# Curvature of Legendre transforms: a CALPHAD-form $G(T)$ for fcc aluminium

## Problem

**Conventions.** One mole of a single phase at fixed composition; $U,S,V,G$ and heat capacities are molar. Subscripts on potentials denote partial derivatives. $\alpha=V^{-1}(\partial V/\partial T)_P$ is the volume expansion coefficient and $\kappa_T=-V^{-1}(\partial V/\partial P)_T$ the isothermal compressibility.

**Model.** At $P=0$ the Gibbs energy is a polynomial of CALPHAD form,

$$G_0(T)=g_0+g_1T-g_2T\ln(T/\mathrm{K})-g_3T^2-g_4T^3+g_5/T .$$

Pressure enters through

$$G(T,P)=G_0(T)+V_1\left[1+\alpha_1(T-T_1)\right]P-\tfrac12V_1\kappa_1P^2 .$$

| Quantity | Value | Origin |
|---|---|---|
| $T_1$ | 293 K | given |
| $g_0$ | −8000 J/mol | assumed |
| $g_1$ | 137 J/(mol K) | assumed |
| $g_2$ | 24 J/(mol K) | assumed |
| $g_3$ | 0.002 J/(mol K²) | assumed |
| $g_4$ | 10⁻⁶ J/(mol K³) | assumed |
| $g_5$ | 70000 J K/mol | assumed |
| $V_1$ | 10 cm³/mol | assumed |
| $C_{11}$ | 106.75 GPa | compiled value, Blaschke |
| $C_{12}$ | 60.41 GPa | compiled value, Blaschke |
| linear expansion $\alpha_L$ | 23.1 ppm/K | compiled value, Kaye and Laby Online (NPL) |

The elastic constants are assumed to be isothermal and to hold at $T_1$ and $P=0$. Results below belong to this model.

**Tasks.**

1. Derive the curvature signs of the Legendre transforms of a convex $U$.
2. Derive $C_P\kappa_T\ge TV\alpha^2$ and evaluate both sides at $T_1$, $P=0$.
3. Find the temperature $T_s$ below which $G_0$ is no longer concave in $T$, and the temperature $T_d$ below which $G$ is no longer jointly concave in $(T,P)$ at $P=0$.

## Solution

### 1. Curvature under the transform

**Convexity of $U$.** Let $x=(x_1,x_2)=(S,V)$. Two one-mole samples in equilibrium at $x$ have minimum energy at fixed total $S$ and $V$. Moving $\delta$ from one to the other gives

$$U(x+\delta)+U(x-\delta)-2U(x)\ge0 .$$

To second order this is $\delta^{\mathsf T}H\delta\ge0$, with $H_{ij}=U_{ij}$. Take $H$ positive definite: $U_{11}>0$ and $U_{11}U_{22}-U_{12}^2>0$.

**One variable transformed.** Define $y_i=U_i$ and $\psi(y_1,x_2)=U-y_1x_1$. Then

$$d\psi=-x_1\,dy_1+y_2\,dx_2 ,$$

so $\psi_1=-x_1$ and $\psi_2=y_2$. From $dy_1=U_{11}dx_1+U_{12}dx_2$,

$$\left(\frac{\partial x_1}{\partial y_1}\right)_{x_2}=\frac1{U_{11}},\qquad
\left(\frac{\partial x_1}{\partial x_2}\right)_{y_1}=-\frac{U_{12}}{U_{11}} .$$

Differentiating $\psi_1$ and $\psi_2$ once more:

$$\psi_{11}=-\frac1{U_{11}}<0,\qquad
\psi_{22}=U_{22}-\frac{U_{12}^2}{U_{11}}>0 .$$

The potential is concave in the intensive variable $y_1$ and convex in the remaining extensive variable $x_2$.

**Both variables transformed.** For $\varphi(y_1,y_2)=U-y_1x_1-y_2x_2$, $\varphi_i=-x_i$. Since $\partial y_i/\partial x_j=H_{ij}$, the Hessian of $\varphi$ is $-H^{-1}$, which is negative definite. Thus $\varphi$ is jointly concave.

### 2. The inequality for $G(T,P)$

Here $y=(T,-P)$ and $\varphi=U-TS+PV=G$. Replacing $-P$ by $P$ is a linear change of variable and preserves concavity. With $G_T=-S$ and $G_P=V$,

$$G_{TT}=-\frac{C_P}{T},\qquad G_{TP}=V\alpha,\qquad G_{PP}=-V\kappa_T .$$

Negative definiteness requires $C_P>0$, $\kappa_T>0$ and

$$G_{TT}G_{PP}-G_{TP}^2=\frac{VC_P\kappa_T}{T}-V^2\alpha^2>0 .$$

Multiplying by $T/V>0$ gives $C_P\kappa_T>TV\alpha^2$, which implies the weak form $C_P\kappa_T\ge TV\alpha^2$.

**Meaning of the margin.** Transform back from $P$ to $V$: $F(T,V)=G-PV$. The algebra for $\psi_{22}$ needs only a nonzero second derivative in the transformed variable, so

$$-\frac{C_V}{T}=F_{TT}=G_{TT}-\frac{G_{TP}^2}{G_{PP}}
\quad\Rightarrow\quad C_V=C_P-\frac{TV\alpha^2}{\kappa_T}.$$

For $\kappa_T>0$, the strict inequality is the statement $C_V>0$.

**Heat capacity.** Two derivatives of $G_0$ remove $g_0$ and $g_1$:

$$C_P=-TG_0''=g_2+2g_3T+6g_4T^2-\frac{2g_5}{T^2}.$$

At $T_1$ the four terms are 24, 1.17, 0.515 and −1.63 J/(mol K). Their sum is $C_P=$ 24.1 J/(mol K).

**Expansion.** A cubic crystal expands equally along its three axes, so $\alpha_1=3\alpha_L=$ 69.3 ppm/K.

**Compressibility.** Equal normal strains $\epsilon$ produce the normal stress $(C_{11}+2C_{12})\epsilon$ and the volume strain $3\epsilon$. Hence

$$\kappa_1=\frac{3}{C_{11}+2C_{12}},$$

which is 0.0132 GPa⁻¹.

**Comparison at $T_1$, $P=0$.** Since 1 J/Pa = 1 m³, both sides have the unit of volume/(mol K):

- $C_P\kappa_1=$ 0.317 mm³/(mol K)
- $T_1V_1\alpha_1^2=$ 0.0141 mm³/(mol K)

The left side is larger, so the model is strictly concave there. The margin divided by $\kappa_1$ is $C_V=$ 23.0 J/(mol K).

### 3. Where concavity ends

At $P=0$ the model has $G_{TP}=V_1\alpha_1$ and $G_{PP}=-V_1\kappa_1$ at every $T$. Therefore

$$C_V(T)=C_P(T)-\Gamma T,\qquad \Gamma=\frac{V_1\alpha_1^2}{\kappa_1},$$

with $\Gamma=$ 0.00364 J/(mol K²).

**One root each.** The slopes are

$$C_P'=2g_3+12g_4T+\frac{4g_5}{T^3},\qquad C_V'=C_P'-\Gamma .$$

Both are positive because $2g_3>\Gamma$ for these data. Both heat capacities tend to $-\infty$ as $T\to0$ and to $+\infty$ as $T\to\infty$, so each has one zero:

- $C_P(T_s)=0$ gives $T_s=$ 75.8 K.
- $C_V(T_d)=0$ gives $T_d=$ 76.3 K.

Because $\Gamma T>0$, $C_V$ vanishes at the higher temperature: $T_d>T_s$.

Between the two zeros lies a window 0.43 K wide in which $C_P$ is positive while $C_V$ is still negative. The curves show both heat capacities of the model against temperature near their zeros, at $P=0$ and with $\Gamma$ fixed at 0.00364 J/(mol K²).

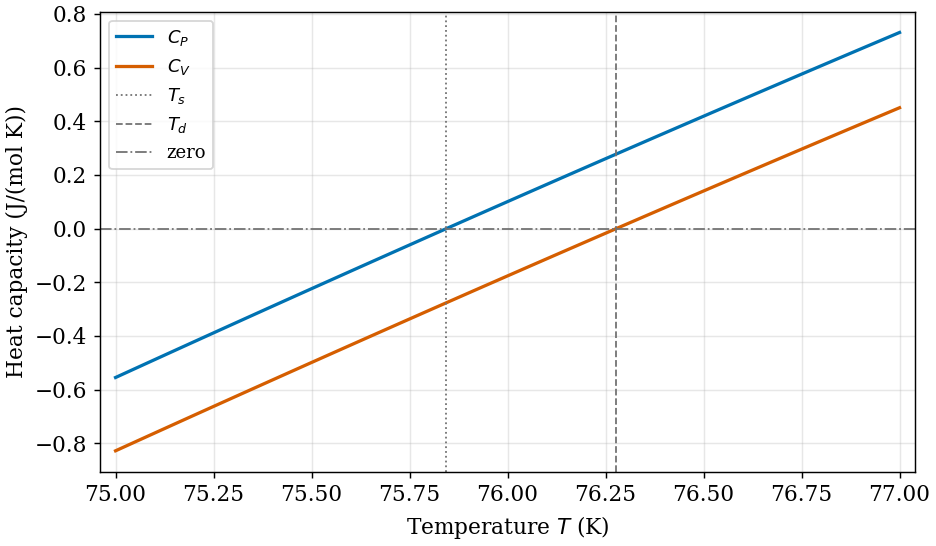

| $T$ (K) | $C_P$ (J/(mol K)) | $C_V$ (J/(mol K)) | Hessian of $G$ |
|---|---|---|---|
| 293 | 24.1 | 23.0 | negative definite |
| 76.1 | 0.140 | −0.138 | indefinite |

The second row lies midway between $T_s$ and $T_d$. There $G_{TT}<0$ and $G_{PP}<0$, yet along the constant-volume direction $\delta P=(\alpha_1/\kappa_1)\,\delta T$ the second variation is

$$G_{TT}\,\delta T^2+2G_{TP}\,\delta T\,\delta P+G_{PP}\,\delta P^2=-\frac{C_V}{T}\,\delta T^2>0 .$$

Concavity in $T$ and in $P$ separately does not ensure joint concavity.

**Result.** At $P=0$ the polynomial meets the stability criterion in $T$ alone for $T>T_s$, and the full criterion for $T>T_d$. Below $T_d$ the matrix $H=-(\text{Hessian of }\varphi)^{-1}$, where it exists, is not positive definite, so the model $G$ there is not the transform of a $U(S,V)$ with positive definite Hessian.